**Student:** Configuration interaction (CI) over determinants already gives a Hermitian matrix. Why change the basis?

**Lecturer:** Take two noninteracting molecules, A and B. One determinant has A singly excited; another has B doubly excited as well. They differ by two excitation classes, yet the Hamiltonian couples them at first order. I shall build states without that defect, from these premises:

- The orbital basis is finite. $\Phi_0$ is a closed-shell Hartree–Fock determinant with canonical spin orbitals, and every virtual energy lies above every occupied one.
- $H=E_{\rm HF}+H_0+\lambda V$, where $H_0=\sum_p\varepsilon_p\{p^\dagger p\}$ and $V$ is the normal-ordered two-electron repulsion. "Order" means power of $\lambda$; finally $\lambda=1$.
- $C_J$ excites $\nu$ electrons (class $\nu$), $\Phi_J=C_J\Phi_0$ and $H_0\Phi_J=\Delta_J\Phi_J$. Also $C_0=1$.
- $\Psi_0$ is the normalised ground state that grows out of $\Phi_0$, with energy $E_0$.

Form $C_J\Psi_0$. Project out $\Psi_0$ and all lower classes (Gram–Schmidt), which gives $\Psi_J^\#$. Inside each class, with overlap matrix $S$, set
$$\tilde\Psi_J=\sum_K\Psi_K^\#(S^{-1/2})_{KJ},\qquad M_{IJ}=\langle\tilde\Psi_I|H-E_0|\tilde\Psi_J\rangle .$$

## The order relations

**Student:** How can you control the orders of $M_{IJ}$?

**Lecturer:** Write $\Psi_0=\mathcal N e^T\Phi_0$ with $T=\sum_nT_n$. Excitation operators commute, so $C_J\Psi_0=\mathcal N e^T\Phi_J$. With $\bar H=e^{-T}He^T$ and $(\bar H-E_0)\Phi_0=0$, for $J\neq0$
$$(H-E_0)C_J\Psi_0=\sum_K C_K\Psi_0\,A_{KJ},\qquad A_{KJ}=\langle\Phi_K|[\bar H,C_J]|\Phi_0\rangle .$$

Now count. A term of $V$ that changes the class by $s$ has $2-s$ quasiparticle annihilators, because it has four operators in all. In $\bar V=e^{-T}Ve^T$ each of the $p$ factors $T_{n_i}$ must contract with at least one of them.

*Amplitudes.* Since $[H_0,T]$ is a pure excitation operator, the ground-state equations are $\Delta_Kt_K=-\lambda\langle\Phi_K|\bar V|\Phi_0\rangle$. Suppose $T_{n_i}$ has order at least $n_i-1$ in all lower orders. A term reaching class $n=s+\sum_i n_i$ has $p\le2-s$, hence order at least
$$1+\sum_i(n_i-1)=1+n-s-p\ge n-1 .$$
Induction in the order proves $T_n=O(n-1)$. Also $T_1=O(2)$, since $\langle\Phi_K|V|\Phi_0\rangle=0$ for singles.

*Jacobian.* In $[\bar H,C_J]$ the pure excitation operator $[H_0,T]$ drops out, and $[H_0,C_J]$ keeps the class. In $[\bar V,C_J]$ one annihilator of $V$ must contract with $C_J$, so $p\le1-s$. For a class change $\kappa-\nu=s+\sum_i n_i$ the order is at least
$$1+(\kappa-\nu)-s-p\ge\kappa-\nu .$$

**Student:** That is a non-Hermitian matrix, not $M$.

**Lecturer:** Let $I$ have class $\mu>\nu$. $\tilde\Psi_I$ is orthogonal to all lower classes, so
$$\langle\tilde\Psi_I|H-E_0|C_J\Psi_0\rangle=\sum_{\kappa\ge\mu}\langle\tilde\Psi_I|C_K\Psi_0\rangle A_{KJ}=O(\mu-\nu).$$
$\tilde\Psi_J$ combines states $C_L\Psi_0$ of classes $\rho\le\nu$. Each contributes order at least $\mu-\rho\ge\mu-\nu$, and $\Psi_0$ contributes zero. The coefficients are power series, because all overlap matrices are unity at $\lambda=0$. Hermiticity supplies the other triangle:
$$M_{\mu\nu}=O(|\mu-\nu|).$$

## Truncation to ADC(2)

**Student:** Which blocks does second order need?

**Lecturer:** Follow a root that starts as a single excitation, with $\Delta$ distinct from those of the higher classes. Eliminating the doubles gives
$$\left[M_{11}+M_{12}(\omega-M_{22})^{-1}M_{21}\right]y_1=\omega y_1 .$$
A path from singles to class $\kappa$ and back costs at least $2(\kappa-1)$ orders, so triples enter at fourth order. Second order needs $M_{11}$ through order 2, $M_{12}$ through order 1 and $M_{22}$ at order 0. The last two are
$$M_{21}=\lambda\langle\Phi_I|V|\Phi_J\rangle,\qquad M_{22}=\Delta_I\delta_{IJ}.$$

For $M_{11}$, the first-order part of $T$ is in $T_2$, which changes the class by two. Therefore $S=1+S^{(2)}+O(3)$ for singles, and the overlap of $\Psi_I^\#$ with $C_K\Psi_0$ is $O(2)$ for doubles and $O(1)$ for triples. Multiplied by $A_{21}=O(1)$ and $A_{31}=O(2)$, both give $O(3)$; higher classes have $A_{\kappa1}=O(3)$ or beyond. So
$$M_{11}=S^{1/2}A_{11}S^{-1/2}+O(3)=A_{11}+\tfrac12[S^{(2)},A_{11}^{(0)}]+O(3).$$

**Student:** So you still have to calculate $S^{(2)}$.

**Lecturer:** No. The commutator of two Hermitian matrices is anti-Hermitian, while $M_{11}$ is Hermitian. Taking the Hermitian part of both sides leaves
$$M_{11}=\tfrac12\left(A_{11}+A_{11}^\dagger\right)+O(3).$$
Through second order $A_{11}=\langle\Phi_I|[H+\lambda[V,T_2],C_J]|\Phi_0\rangle$ with first-order $T_2$. This is the singles block that defines the CIS(D$_\infty$) Jacobian. For singles $T_2^\dagger\Phi_I=0$ and $C_J^\dagger\Phi_I=\delta_{IJ}\Phi_0$, so at $\lambda=1$
$$A_{IJ}=\langle\Phi_I|H-E_{\rm HF}|\Phi_J\rangle+\langle\Phi_I|VT_2|\Phi_J\rangle-\delta_{IJ}E^{(2)},\quad E^{(2)}=\langle\Phi_0|VT_2|\Phi_0\rangle .$$

## Properties

**Student:** And transition moments?

**Lecturer:** The full problem $My_f=\omega_fy_f$ gives $\Psi_f=\sum_J\tilde\Psi_Jy_{Jf}$. For a one-electron operator $D$,
$$\langle\Psi_f|D|\Psi_g\rangle=y_f^\dagger\tilde Dy_g,\quad\tilde D_{IJ}=\langle\tilde\Psi_I|D|\tilde\Psi_J\rangle;\qquad\langle\Psi_f|D|\Psi_0\rangle=y_f^\dagger F,\quad F_I=\langle\tilde\Psi_I|D|\Psi_0\rangle .$$
The first form is for two excited states, the second for a transition from the ground state. ADC(2) inserts its own eigenvectors and the perturbation expansions of $\tilde D$ and $F$.

## Separability

**Student:** You promised that distant molecules decouple.

**Lecturer:** Let $H=H_A+H_B$ and $\Psi_0=\Psi_0^A\Psi_0^B$. Consider excitations that conserve each molecule's electron number; charge-transfer states are orthogonal to them and uncoupled. Expand $C_I^A\Psi_0^A\,C_J^B\Psi_0^B$: everything except $\Psi_I^{\#A}\Psi_J^{\#B}$ has lower total class and is projected out. The remaining overlap matrix consists of blocks $S^A\otimes S^B$, whose inverse root is $(S^A)^{-1/2}\otimes(S^B)^{-1/2}$. Hence the intermediate states are products, and with $J\ne0$
$$\langle\tilde\Psi_I^A\Psi_0^B|H-E_0|\tilde\Psi_K^A\Psi_0^B\rangle=M^A_{IK},\qquad\langle\tilde\Psi_I^A\Psi_0^B|H-E_0|\tilde\Psi_K^A\tilde\Psi_J^B\rangle=0 .$$
The second line uses $(H_B-E_0^B)\Psi_0^B=0$ and orthogonality. Excitations local to A and to B are uncoupled for the same reason. These identities hold for every $\lambda$, hence order by order, and ADC(2) inherits them.

## Two distant H₂ molecules

**Student:** Show me numbers.

**Lecturer:** Give each molecule one occupied orbital $g$ and one virtual orbital $u$ of opposite parity. The model's assumed parameters are an orbital gap $\Delta\varepsilon=$ 34 eV, Coulomb integrals $J_{gg}=$ 18 eV, $J_{uu}=$ 19 eV and $J_{gu}=$ 18 eV, and an exchange integral $K_{gu}=$ 5 eV. The Slater–Condon rules give, relative to $E_{\rm HF}$, the singlet single excitation $\mathcal S$ and the double excitation $\mathcal D$:
$$\omega_{\mathcal S}=\Delta\varepsilon-J_{gu}+2K_{gu},\qquad\omega_{\mathcal D}=2\Delta\varepsilon+J_{gg}+J_{uu}-4J_{gu}+2K_{gu} .$$
$K_{gu}$ couples $\Phi_0$ to $\mathcal D$; parity forbids coupling of $\mathcal S$ to either. Thus $E^{(2)}=-K_{gu}^2/(2\Delta\varepsilon)$. In one molecule $T_2\mathcal S=0$, because one of the two $g$ electrons has already left, so
$$\omega_{\rm ADC(2)}=\omega_{\mathcal S}+\frac{K_{gu}^2}{2\Delta\varepsilon}.$$

**Student:** With two molecules you subtract $2E^{(2)}$. Surely the shift doubles?

**Lecturer:** With A excited, $T_2$ still acts on B, and $\langle VT_2\rangle$ returns one $E^{(2)}$. One remains to be subtracted, exactly as before.

For comparison, full CI of one molecule has the correlation energy $E_c=\omega_{\mathcal D}/2-\sqrt{\omega_{\mathcal D}^2/4+K_{gu}^2}$ and the excitation energy $\omega_{\mathcal S}-E_c$. CI with singles and doubles (CISD) for the pair replaces $K_{gu}^2$ by $2K_{gu}^2$ in the ground state. Its excited state stays at $\omega_{\mathcal S}$, since correlating B there would take a triple excitation.

| Excitation energy (eV) | one H₂ | two distant H₂ |
|---|---|---|
| ADC(2) | 26.37 | 26.37 |
| full CI | 26.57 | 26.57 |
| CISD energy difference | 26.57 | 27.13 |

CISD moves by 0.56 eV when a distant spectator is added; ADC(2) does not move. The element from my first answer, between $\mathcal S_A$ and $\mathcal S_A\mathcal D_B$, is $K_{gu}=$ 5 eV over determinants. Between the corresponding intermediate states it is zero.

The replacement of $K_{gu}^2$ by $2K_{gu}^2$ in the CISD ground state becomes $NK_{gu}^2$ for $N$ distant molecules, while separability keeps ADC(2) and full CI at their one-molecule values. The plot shows the three excitation energies against $N$, with $\Delta\varepsilon=$ 34 eV, $J_{gg}=$ 18 eV, $J_{uu}=$ 19 eV, $J_{gu}=$ 18 eV and $K_{gu}=$ 5 eV held fixed. CISD agrees with full CI for one molecule and rises with every spectator added, whereas ADC(2) keeps the same small distance below full CI.

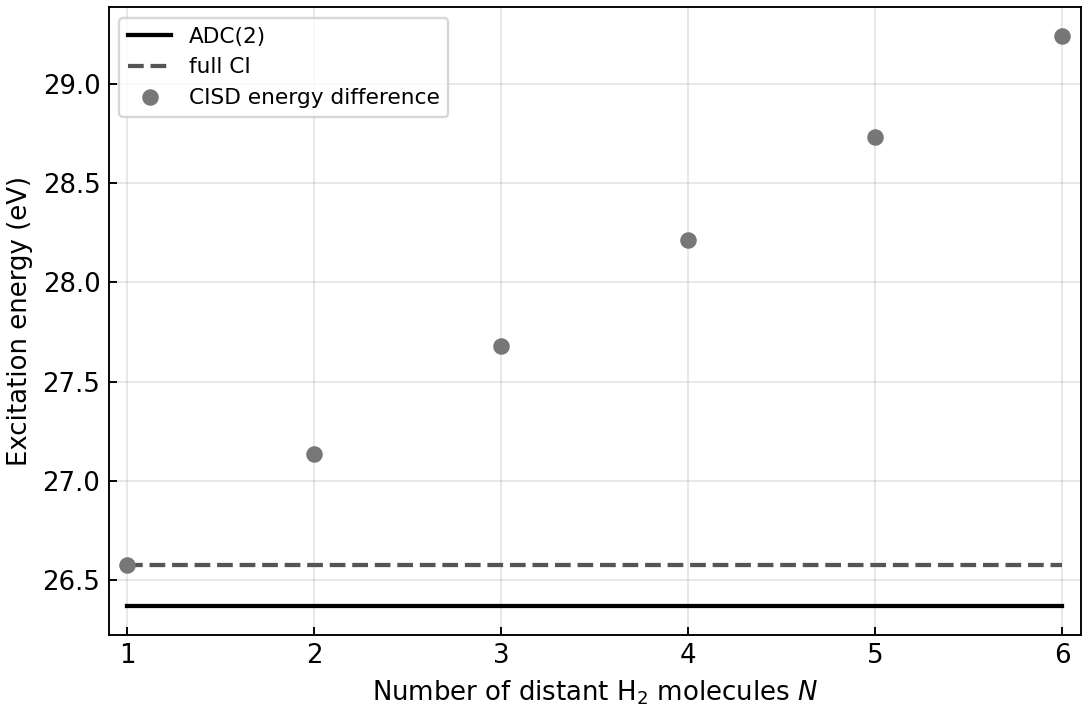

